# Exact hole and energy density of one-orbital systems

**Student:** The exchange-correlation hole describes how one electron keeps the others away. Li²⁺ has one electron. There is nobody to keep away, so the hole should be zero.

**Lecturer:** Let's test that against the definition. We use hartree atomic units, a fixed point nucleus and no relativity. For $N$ electrons, let $\Psi_\lambda$ be the ground state of

$$\hat H_\lambda=\hat T+\lambda\hat W+\hat V_\lambda,\qquad \hat W=\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|},\qquad 0\le\lambda\le1,$$

where the local potential $v_\lambda$ is assumed to exist and to hold the density $n$ fixed. The pair density and the hole are

$$P_\lambda(\mathbf r,\mathbf r')=\Big\langle\Psi_\lambda\Big|\sum_{i\ne j}\delta(\mathbf r-\mathbf r_i)\,\delta(\mathbf r'-\mathbf r_j)\Big|\Psi_\lambda\Big\rangle=n(\mathbf r)\big[n(\mathbf r')+n_{xc}^\lambda(\mathbf r,\mathbf r')\big].$$

The hole is defined where $n(\mathbf r)>0$. With the Hartree energy $U=\frac12\iint n(\mathbf r)n(\mathbf r')/|\mathbf r-\mathbf r'|\,d^3r\,d^3r'$, the adiabatic connection reads

$$E_{xc}=\int_0^1 d\lambda\,\big[\langle\hat W\rangle_\lambda-U\big]=\int_0^1 d\lambda\int n(\mathbf r)\,w_{xc}^\lambda(\mathbf r)\,d^3r,\qquad w_{xc}^\lambda(\mathbf r)=\frac12\int\frac{n_{xc}^\lambda(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

Exchange is the $\lambda=0$ part, so $n_x=n_{xc}^0$ and $w_x=w_{xc}^0$. Here $w$ is an energy per electron, and $n\,w$ is the energy per volume.

## Problem 1. One electron

*Find $n_{xc}^\lambda$ for $N=1$ at every $\lambda$, and from it $E_x$ and the correlation energy $E_c=E_{xc}-E_x$.*

**Solution.**

**Lecturer:** The sum over $i\ne j$ has no terms, so $P_\lambda=0$. Dividing the definition by $n(\mathbf r)$ gives

$$n_{xc}^\lambda(\mathbf r,\mathbf r')=-n(\mathbf r').$$

Your missing partner makes the pair density zero, not the hole. The hole has to cancel the whole density $n(\mathbf r')$ that the Hartree term counts.

**Student:** But $\lambda$ turns on a repulsion. Surely something changes along the way.

**Lecturer:** $\hat W$ has no pairs to act on, so $\lambda\hat W=0$. The same potential and the same state serve for all $\lambda$. Then $\langle\hat W\rangle_\lambda-U=-U$ throughout, and

$$E_{xc}=E_x=-U,\qquad E_c=0.$$

## Problem 2. Two electrons in one orbital

*At $\lambda=0$ a singlet has both electrons in one real orbital $\varphi$. Find $n_x$ and $E_x$.*

**Student:** I'd use $-n(\mathbf r')$ again. It's still one orbital.

**Solution.**

**Lecturer:** Count the charge first. Integrating the pair density over $\mathbf r'$ leaves $N-1$ partners for each electron:

$$\int P_\lambda\,d^3r'=(N-1)\,n(\mathbf r)\quad\Rightarrow\quad\int n_{xc}^\lambda(\mathbf r,\mathbf r')\,d^3r'=(N-1)-N=-1.$$

With $N=2$, your proposal integrates to $-2$. Now use the state itself. Its spatial part is $\varphi(\mathbf r)\varphi(\mathbf r')$, its spin part is normalized, and the two ordered pairs give a factor 2:

$$n=2\varphi^2,\qquad P_0=2\varphi(\mathbf r)^2\varphi(\mathbf r')^2=\tfrac12 n(\mathbf r)n(\mathbf r').$$

Therefore

$$n_x(\mathbf r,\mathbf r')=\frac{P_0}{n(\mathbf r)}-n(\mathbf r')=-\frac{n(\mathbf r')}{2},\qquad E_x=-\frac U2.$$

This hole integrates to $-1$ and does not depend on $\mathbf r$.

**Student:** Then why not claim it for every $\lambda$, as in Problem 1?

**Lecturer:** Suppose $P_\lambda=\frac12n(\mathbf r)n(\mathbf r')$ held for some $\lambda>0$. The spatial ground state can be chosen positive, so it would be the product $\varphi(\mathbf r)\varphi(\mathbf r')$ with $\varphi=\sqrt{n/2}$. Put this into the Schrödinger equation with energy $E_\lambda$ and divide by the product:

$$f(\mathbf r)+f(\mathbf r')+\frac{\lambda}{|\mathbf r-\mathbf r'|}=E_\lambda,\qquad f=-\frac{\nabla^2\varphi}{2\varphi}+v_\lambda.$$

Let $\mathbf r'\to\mathbf r$ at a point where $f$ is continuous. The first two terms stay finite and the third diverges, which is a contradiction. So the singlet result belongs to $\lambda=0$, while the one-electron result holds for all $\lambda$.

## Problem 3. The energy per electron for nuclear charge $Z$

*For the hydrogenic ground-state density $n(r)=(Z^3/\pi)e^{-2Zr}$ of one electron, find $w_x(r)$.*

**Solution.**

**Lecturer:** By Problem 1, $w_x=-\frac12v_H$, where $v_H$ is the Hartree potential of $n$. For a spherical density, the charge inside radius $r$ acts as if it sat at the centre, and each outer shell contributes its charge divided by its own radius:

$$v_H(r)=\frac{q(r)}{r}+\int_r^\infty4\pi s\,n(s)\,ds,\qquad q(r)=\int_0^r4\pi s^2n(s)\,ds.$$

The two integrals are

$$q(r)=1-(1+2Zr+2Z^2r^2)e^{-2Zr},\qquad \int_r^\infty4\pi s\,n(s)\,ds=(Z+2Z^2r)e^{-2Zr}.$$

In the sum the terms $2Z^2r\,e^{-2Zr}$ cancel, and one of the two terms $Z\,e^{-2Zr}$ survives:

$$v_H(r)=\frac{1-(1+Zr)e^{-2Zr}}{r},\qquad \boxed{w_x(r)=-\frac{1-(1+Zr)e^{-2Zr}}{2r}}$$

For hydrogen, set $Z=1$.

**Student:** The $1/r$ worries me at the nucleus.

**Lecturer:** Expand the numerator: $1-(1+Zr)(1-2Zr+2Z^2r^2-\dots)=Zr+O(r^3)$. Hence $w_x(0)=-Z/2$, which is finite. At large $r$ the exponential dies and $w_x\to-1/(2r)$.

**Student:** There I object. An electron far out should feel an exchange potential $-1/r$. You've lost a factor of 2.

**Lecturer:** You're comparing an energy per electron with a potential. The orbital $e^{-Zr}$ solves the one-electron Schrödinger equation with the potential $-Z/r$, so the Kohn-Sham potential of the occupied spin channel is the nuclear potential itself. The Hartree and exchange-correlation parts must then cancel. With potentials that vanish at infinity,

$$v_{xc}(r)=-v_H(r)=2w_x(r)\to-\frac1r.$$

The factor $\frac12$ in $w_x$ is the one that stands in front of the double integral for the energy.

**Student:** Could I add something to $w_x$ without changing $E_x$?

**Lecturer:** Yes, any $g$ with $\int n\,g\,d^3r=0$. The definition through the hole fixes the choice made here.

## Problem 4. The exchange energy

*Integrate $n\,w_x$ for general $Z$. Then treat the singlet with density $2(Z^3/\pi)e^{-2Zr}$.*

**Solution.**

**Lecturer:** Multiply by the shell volume and collect the factors:

$$E_x=\int_0^\infty4\pi r^2n\,w_x\,dr=-2Z^3\int_0^\infty\Big[r\,e^{-2Zr}-r\,e^{-4Zr}-Zr^2e^{-4Zr}\Big]dr.$$

From $\int_0^\infty r^me^{-ar}dr=m!/a^{m+1}$ the bracket integrates to

$$\frac1{Z^2}\Big(\frac14-\frac1{16}-\frac1{32}\Big)=\frac{5}{32Z^2},\qquad\text{so}\qquad \boxed{E_x=-U=-\frac{5Z}{16}}$$

**Student:** The total energy is $-Z^2/2$. Shouldn't exchange grow as $Z^2$ too?

**Lecturer:** Look at the scaling. The boxed formula for $w_x$ has the form $w_x(r;Z)=Z\,w_x(Zr;1)$. The density stays normalized when lengths shrink by $1/Z$, so the average of $w_x$ carries one power of $Z$. The total energy contains no net electron repulsion, because $U+E_{xc}=0$. Its $Z^2$ comes from the kinetic energy and the nuclear attraction.

**Student:** And the singlet?

**Lecturer:** Doubling the density multiplies $U$ by 4, which gives $U=5Z/4$. Problem 2 then yields

$$E_x=-\frac U2=-\frac{5Z}{8}.$$

The hole $-n/2$ is again minus the density of one electron, so $w_x(r)$ is the function of Problem 3. Two electrons now carry it, and the energy doubles. This density belongs to two noninteracting electrons in the potential $-Z/r$.

## Problem 5. Li²⁺

*Take $Z=3$. Describe the hole, tabulate $w_x$, and give $E_x$ and $E_c$.*

**Student:** Let me try. I put the electron at 1 bohr, and the hole is a dent around that point.

**Solution.**

**Lecturer:** Put $Z=3$ into Problem 1:

$$n_{xc}^\lambda(\mathbf r,\mathbf r')=-\frac{27}{\pi}e^{-6r'}.$$

There is no $\mathbf r$ on the right. The hole is centred on the nucleus wherever the electron is. The radius that encloses half of its charge follows from $q(r)=\frac12$, that is, from

$$(1+2x+2x^2)e^{-2x}=\tfrac12,\qquad x=Zr.$$

The root is $x=$ 1.34, so the radius is 0.446 bohr, or 0.236 Å. Your electron at 1 bohr sits outside the sphere that holds half of its own hole.

**Student:** Then the energy per electron there should be close to that of a point charge at the nucleus.

**Lecturer:** Compare the columns. They use $q(r)$ and $w_x(r)$ from Problem 3.

| $r$ (bohr) | hole charge inside $r$ | $w_x(r)$ (hartree) | $-1/(2r)$ (hartree) |
|---|---|---|---|
| 0.1 | −0.0231 | −1.43 | −5 |
| 0.5 | −0.577 | −0.876 | −1 |
| 1 | −0.938 | −0.495 | −0.500 |

The relative difference between the last two columns is $(1+Zr)e^{-2Zr}$. It equals 0.713 in the first row and 0.00992 in the last. At the nucleus $w_x(0)=-3/2$ hartree, while the point-charge form diverges.

The magnitude $-w_x(r)$ of the energy per electron is plotted on logarithmic axes for $Z=$ 3, together with the point-charge form $1/(2r)$. Towards the nucleus it levels off at 3/2 hartree, while the point-charge line keeps rising. Beyond the radius of 0.446 bohr that encloses half of the hole charge, the two curves merge.

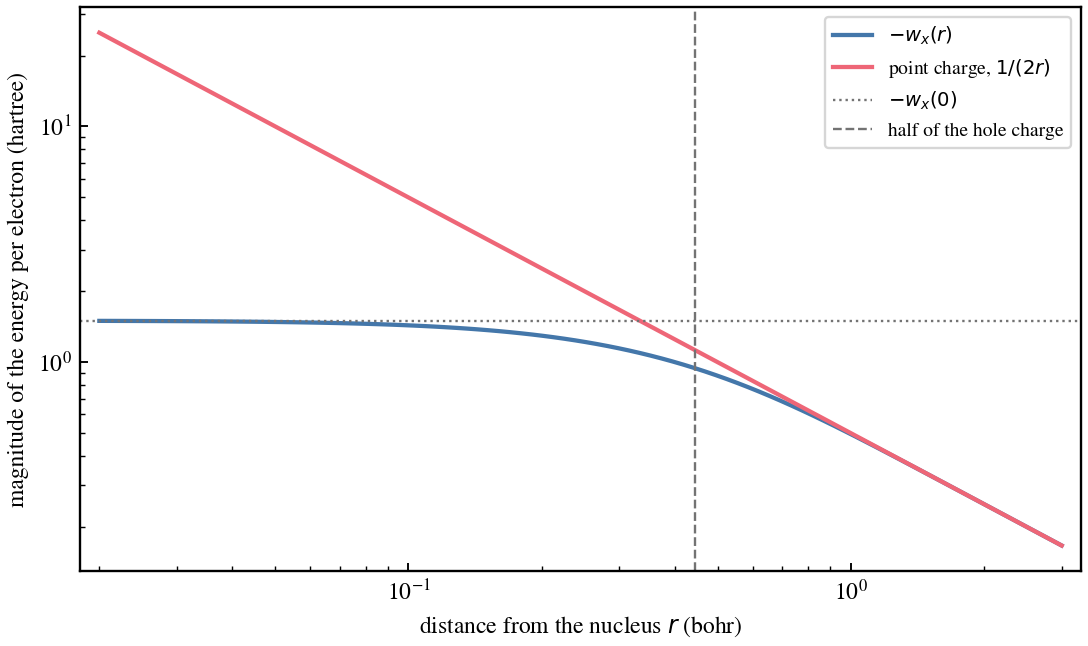

**Student:** And the energy is $-5Z/16$ with $Z=3$, so

$$E_x=-\frac{15}{16}\ \text{hartree}.$$

**Lecturer:** That is −25.5 eV. The Hartree energy is 0.9375 hartree with the opposite sign, so the two cancel, and $E_c=0$.

**Student:** So the hole isn't zero. It's what makes the self-repulsion zero.

**Lecturer:** Yes: $U+E_{xc}=\frac{15}{16}-\frac{15}{16}=0$, and the energy of Li²⁺ is the one-electron value $-Z^2/2=-\frac92$ hartree.